**The annotated line.** A long wire of rectangular cross-section, width $w$ and thickness $t$, runs parallel to a conducting plane, with its underside at height $h$. For $w\ge t/2$ its capacitance per unit length is approximated by

$$\frac{C}{L}=\varepsilon\left[\frac{w-t/2}{h}+\frac{2\pi}{\operatorname{arccosh}(1+2h/t)}\right].$$

The comments below take this line phrase by phrase.

**1. On "a long wire over a plane": the premises.** The wire is an equipotential at $V$, and the plane, infinite and grounded, is at $0$. One uniform, isotropic dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills all the space above the plane outside the wire. There is no other conductor and no free charge in the dielectric. The wire is long enough for end effects to be left out, so the potential $\phi(x,y)$ depends on the horizontal coordinate $x$ and the height $y$, and $\nabla^2\phi=0$ in the dielectric. With $\lambda$ the charge per unit length on the wire, $C/L=\lambda/V$. From here on, $C$ stands for the capacitance per unit length.

**2. On "height $h$".** The height is measured from the plane to the underside of the wire. The centre of the wire is at $h+t/2$. A formula that takes $h$ to the centre has a different argument in the inverse hyperbolic cosine.

**3. On "the sides are replaced by half-cylinders": where they are placed.** The rectangle is exchanged for a rounded profile: a flat middle part of width $s$ and thickness $t$, closed on the left and right by half-discs of radius $t/2$. The radius follows from the thickness. The width $s$ does not, and needs a premise of its own.

The premise behind the formula is that each original side wall lies midway between the junction, where the half-disc begins, and the outermost point of the half-disc. The half-disc is $t/2$ deep, so the junction lies $t/4$ inside the old wall and the outermost point $t/4$ outside it. Hence

$$s=w-2\cdot\frac t4=w-\frac t2 .$$

The rounded profile has the total width $s+t=w+t/2$. It is wider than the rectangle, but lacks the rectangle's corners.

**4. On "$w\ge t/2$".** This is the condition $s\ge 0$. At $s=0$ the two half-discs join into one full disc. For $s<0$ the rounded profile of comment 3 does not exist.

**5. On the second term: a full cylinder over the plane.** The two half-cylinders, pushed together, make a cylinder of radius $a=t/2$ with its axis at height $H=h+t/2$. Its capacitance follows from two line charges.

Put $+\lambda$ at $(0,b)$ and $-\lambda$ at $(0,-b)$, and call the distances from a point to them $r_+$ and $r_-$. The potential

$$\phi=\frac{\lambda}{2\pi\varepsilon}\ln\frac{r_-}{r_+}=\frac{\lambda}{4\pi\varepsilon}\ln\frac{x^2+(y+b)^2}{x^2+(y-b)^2}$$

is harmonic away from the charges. It vanishes on $y=0$, where $r_-=r_+$, and it tends to zero far away. An equipotential above the plane has $r_-/r_+=e^u$ with a constant $u>0$. Squaring gives

$$x^2+(y+b)^2=e^{2u}\left[x^2+(y-b)^2\right].$$

Collect the terms and divide by $e^{2u}-1$:

$$x^2+y^2-2b\,\frac{e^{2u}+1}{e^{2u}-1}\,y+b^2=0 .$$

The fraction is $\coth u$. Completing the square in $y$ turns the equation into

$$x^2+(y-b\coth u)^2=b^2(\coth^2u-1)=\frac{b^2}{\sinh^2u}.$$

This is a circle. It coincides with the surface of the cylinder if

$$H=b\coth u,\qquad a=\frac{b}{\sinh u}.$$

Dividing the two conditions gives $\cosh u=H/a$. Subtracting their squares gives $b^2=H^2-a^2$.

Since $b^2=(H-a)(H+a)$, the height $b$ lies between $H-a$ and $H+a$. The positive line charge is therefore inside the cylinder and its image is outside. By the uniqueness theorem for the potential with given boundary values, the field of the pair is the field outside the cylinder. By Gauss's law the cylinder carries $\lambda$. Its potential is $V=\lambda u/(2\pi\varepsilon)$, so

$$C_{\rm cyl}=\frac{\lambda}{V}=\frac{2\pi\varepsilon}{u}=\frac{2\pi\varepsilon}{\operatorname{arccosh}(H/a)} .$$

With $H/a=(h+t/2)/(t/2)=1+2h/t$ this is the second term of the annotated line.

**6. On other ways of printing that term.** With $z=1+2h/t$, the identity $\operatorname{arccosh}z=\ln\left(z+\sqrt{z^2-1}\right)$ gives

$$u=\ln\left[1+\frac{2h}{t}+\sqrt{\frac{2h}{t}\left(\frac{2h}{t}+2\right)}\,\right].$$

A shorter form comes from $\cosh u=1+2\sinh^2(u/2)$. Comparison with $\cosh u=1+2h/t$ gives $\sinh(u/2)=\sqrt{h/t}$, hence

$$\frac{2\pi}{u}=\frac{\pi}{\operatorname{arsinh}\sqrt{h/t}} .$$

**7. On "plate plus cylinder": why the two terms may be added.** Capacitances of separate pieces of one conductor do not add in general, because the field of one piece acts on the other. The sum becomes an equality for a modified structure, as follows.

Take the rounded wire and insert vertical walls in the dielectric at the two junctions, $x=\pm s/2$, both below and above the wire. Let no electric flux cross these walls: $\partial\phi/\partial x=0$ on each face. The potential may differ between the two faces of a wall. The dielectric now falls into four regions that can be solved separately.

*Below the flat part.* The potential $\phi=Vy/h$ is $0$ on the plane and $V$ on the underside, and it has no horizontal derivative. The field strength is $V/h$, the charge on the underside is $\varepsilon sV/h$, and the contribution to $C$ is $\varepsilon s/h$.

*Above the flat part.* The constant $\phi=V$ satisfies the condition on the upper face and on both walls, and it has zero energy. The upper face therefore carries no charge in the walled structure.

*To the right of the right-hand wall.* Shift the origin of $x$ to the wall. The region is the right half of the dielectric around the full cylinder of comment 5. The potential found there is even in $x$, so $\partial\phi/\partial x=0$ on $x=0$, which is the condition on the wall. The half-cylinder thus carries half the charge of the full cylinder and contributes $C_{\rm cyl}/2$.

*To the left of the left-hand wall.* By mirror symmetry this region contributes another $C_{\rm cyl}/2$.

The sum is

$$C_{\rm wall}=\varepsilon\left[\frac sh+\frac{2\pi}{\operatorname{arccosh}(1+2h/t)}\right],$$

and $s=w-t/2$ gives the annotated line.

**8. On what happens when the walls are taken out.** The sign of the change can be proved. Dirichlet's principle states that, among all potentials of finite energy with the prescribed values on the conductors, the true one minimises

$$W[\phi]=\frac{\varepsilon}{2}\int|\nabla\phi|^2\,dx\,dy,\qquad W_{\min}=\frac12 CV^2 .$$

Let $\phi$ be the true potential of the rounded wire without walls. Restricted to any one of the four regions, it has the right values on the conductors there. Its energy in that region is therefore at least the minimum for the region.

For the strip below the flat part this can be seen directly. Write $\phi=Vy/h+\eta$ with $\eta=0$ at $y=0$ and at $y=h$. Then

$$\int_0^h\left(\frac{\partial\phi}{\partial y}\right)^2dy=\frac{V^2}{h}+\frac{2V}{h}\big[\eta\big]_0^h+\int_0^h\left(\frac{\partial\eta}{\partial y}\right)^2dy\ \ge\ \frac{V^2}{h},$$

because the middle term vanishes. Adding the four regions gives

$$C_{\rm rounded}\ \ge\ C_{\rm wall}.$$

For $s>0$ the inequality is strict. Equality would require $\phi$ to have zero energy above the flat part, hence to be constant there. A harmonic function that is constant on an open part of a connected region is constant on the whole region, which contradicts $\phi=0$ on the plane.

So the formula underestimates the capacitance of the rounded wire from which it is built. This does not yet order it against the rectangular wire.

**9. On the misfit at the junctions.** The separate solutions do not join smoothly, and the misfit can be calculated. Let $\theta$ be the angle at the cylinder's axis, measured from the downward direction, so that a surface point is $x=a\sin\theta$, $y=H-a\cos\theta$. For the pair of line charges, with $\zeta=x+iy$,

$$|\mathbf E|=\frac{\lambda}{2\pi\varepsilon}\left|\frac1{\zeta-ib}-\frac1{\zeta+ib}\right|=\frac{\lambda}{2\pi\varepsilon}\,\frac{2b}{r_+r_-}.$$

On the surface, $a^2+b^2=H^2$ gives

$$r_-^2=2(H+b)(H-a\cos\theta).$$

Also $r_+=r_-e^{-u}$, with $e^u=\cosh u+\sinh u=(H+b)/a$. Therefore $r_+r_-=r_-^2e^{-u}=2a(H-a\cos\theta)$, and

$$|\mathbf E|=\frac{\lambda}{2\pi\varepsilon}\,\frac{b}{a(H-a\cos\theta)} .$$

At the lowest point $\theta=0$ and $H-a=h$. With $\lambda/(2\pi\varepsilon)=V/u$ and $b/a=\sinh u$ the surface field there is

$$E_{\rm bottom}=\frac Vh\,\frac{\sinh u}{u}.$$

The flat part next to it has the field $V/h$. Since $\sinh u>u$ for $u>0$, the walled structure has a jump of the surface field at each lower junction.

**10. On calling the second term "the side-wall term".** The half-cylinders also face the plane, so the second term contains charge on downward-facing surfaces. The lower half of the cylinder is $-\pi/2<\theta<\pi/2$. From the surface charge density $\varepsilon|\mathbf E|$ its share of the charge is

$$f=\int_{-\pi/2}^{\pi/2}\frac{b\,d\theta}{2\pi(H-a\cos\theta)}=\frac2\pi\arctan\sqrt{\frac{H+a}{H-a}}=\frac2\pi\arctan\sqrt{1+\frac th}.$$

The integral follows from the substitution $q=\tan(\theta/2)$, which turns the integrand into a constant times $1/[(H-a)+(H+a)q^2]$. The root exceeds 1, so $f>1/2$: more than half of the cylinder's charge is on its lower half.

**11. On "approximation": what can be proved for the rectangle.** Dirichlet's principle also orders conductors by size. Let conductor $A$ lie inside conductor $B$, both above the plane. The true potential around $B$, continued by the constant $V$ into the part of $B$ outside $A$, is a permitted trial potential for $A$ with unchanged energy. Hence $C_A\le C_B$. Three bounds for the rectangular wire follow.

*First lower bound.* For $w\ge t$ the rounded profile with $s=w-t$ fits inside the rectangle. With comment 8,

$$C_{\rm rect}\ \ge\ \varepsilon\left[\frac{w-t}{h}+\frac{2\pi}{u}\right].$$

The annotated formula lies above this bound by $\varepsilon t/(2h)$.

*Second lower bound.* The strip argument of comment 8, applied to the full underside of the rectangle, gives $C_{\rm rect}\ge\varepsilon w/h$.

*Upper bound.* The rectangle fits inside the cylinder through its four corners, of radius $\rho=\tfrac12\sqrt{w^2+t^2}$ and with its axis at height $h+t/2$. If $\rho<h+t/2$, this cylinder clears the plane, and

$$C_{\rm rect}\ \le\ \frac{2\pi\varepsilon}{\operatorname{arccosh}\left[(h+t/2)/\rho\right]} .$$

**12. On wires very close to the plane.** The second lower bound excludes a range of $h/t$. The formula falls below $\varepsilon w/h$ when its cylinder term is smaller than the missing plate strip:

$$\frac{\pi}{\operatorname{arsinh}\sqrt{h/t}}<\frac{t}{2h}.$$

With $r=\sqrt{h/t}$ this reads $2\pi r^2<\operatorname{arsinh}r$, or $2\pi<(\operatorname{arsinh}r)/r^2$. The right-hand side falls steadily from infinity to zero as $r$ grows, because both $(\operatorname{arsinh}r)/r$ and $1/r$ fall. There is thus one crossing, at $h/t=$ 0.0251. Below this ratio the formula gives less than a proven lower bound, whatever the width.

**13. On the choice $t/2$ against another choice.** A different premise gives a different plate term. If the rounded profile is required to have the same perimeter as the rectangle, then $2s+\pi t=2w+2t$, so

$$s=w-\left(\frac\pi2-1\right)t .$$

The capacitance then comes out lower than in the annotated line by $\varepsilon(\pi-3)t/(2h)$. The term $-t/2$ therefore expresses the midway placement of comment 3. It is not a consequence of electrostatics.

**14. A global line in numbers.** Take a model of a global copper line in fluorinated silica glass, with width 2 μm and thickness 2 μm. The underside is at an assumed height of 1 μm above a grounded plane, and the glass has an assumed relative permittivity of 3.6. The metal enters as an equipotential, so no material property of copper appears in the calculation.

The argument of the inverse hyperbolic cosine is $1+2h/t=$ 2, which gives $u=$ 1.32. The contributions are:

| Part | Capacitance per unit length (pF/m) |
|---|---|
| Plate, $\varepsilon(w-t/2)/h$ | 31.9 |
| Cylinder, $2\pi\varepsilon/u$ | 152 |
| Sum | 184 |

The lower half of the cylinder holds the fraction 0.667 of the cylinder's charge. At each lower junction the surface field of the half-cylinder is 1.32 times that of the flat part. The equal-perimeter choice of comment 13 would lower the sum by 4.51 pF/m.

The ratio $h/t=$ 0.500 lies above the crossing of comment 12. Here $w=t$, so the first lower bound is the capacitance of the inscribed cylinder, and comment 11 gives

$$C_{\rm low}\le C_{\rm rect}\le C_{\rm high}$$

with $C_{\rm low}=$ 152 pF/m and $C_{\rm high}=$ 227 pF/m. The formula's value lies between the two. For this model line it therefore differs from the capacitance of the rectangular wire by at most 43.3 pF/m, the larger of its distances to the two bounds. The result of the formula is $C/L=$ 184 pF/m.

The formula stays between the two bounds at all heights shown, and the upper bound pulls away from it steeply as the wire comes closer to the plane. The curves give the capacitance per unit length against the height $h$, with the width fixed at 2 μm, the thickness at 2 μm and the relative permittivity at 3.6. The vertical line marks the assumed height of the model line, 1 μm.

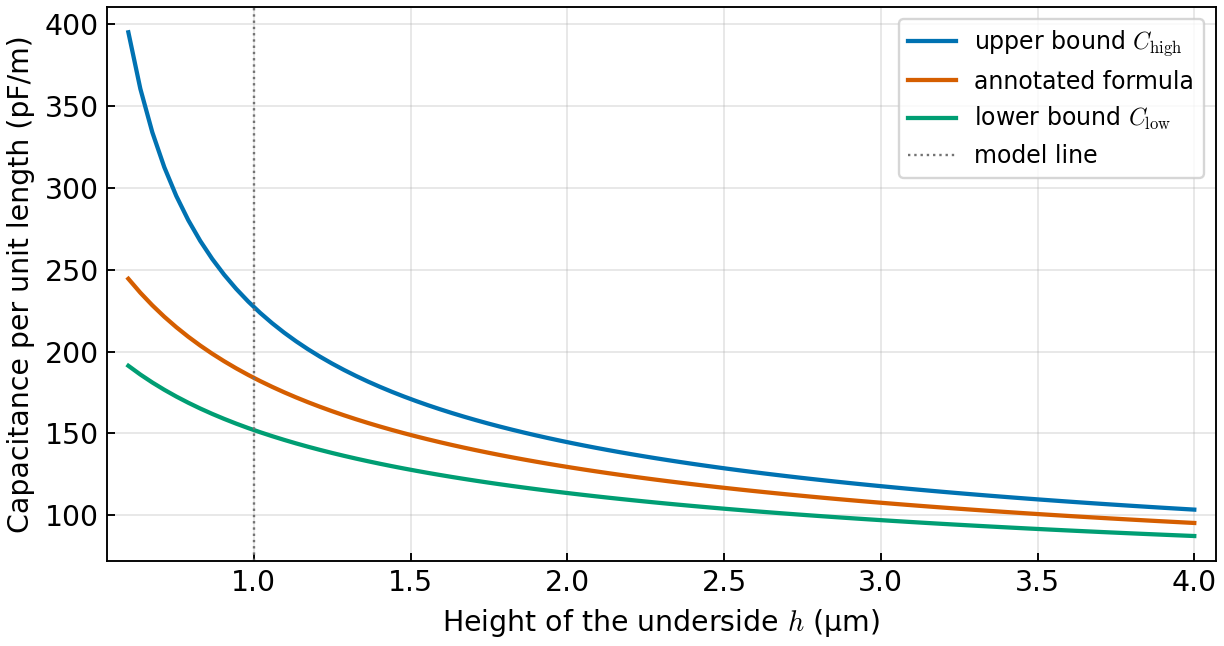

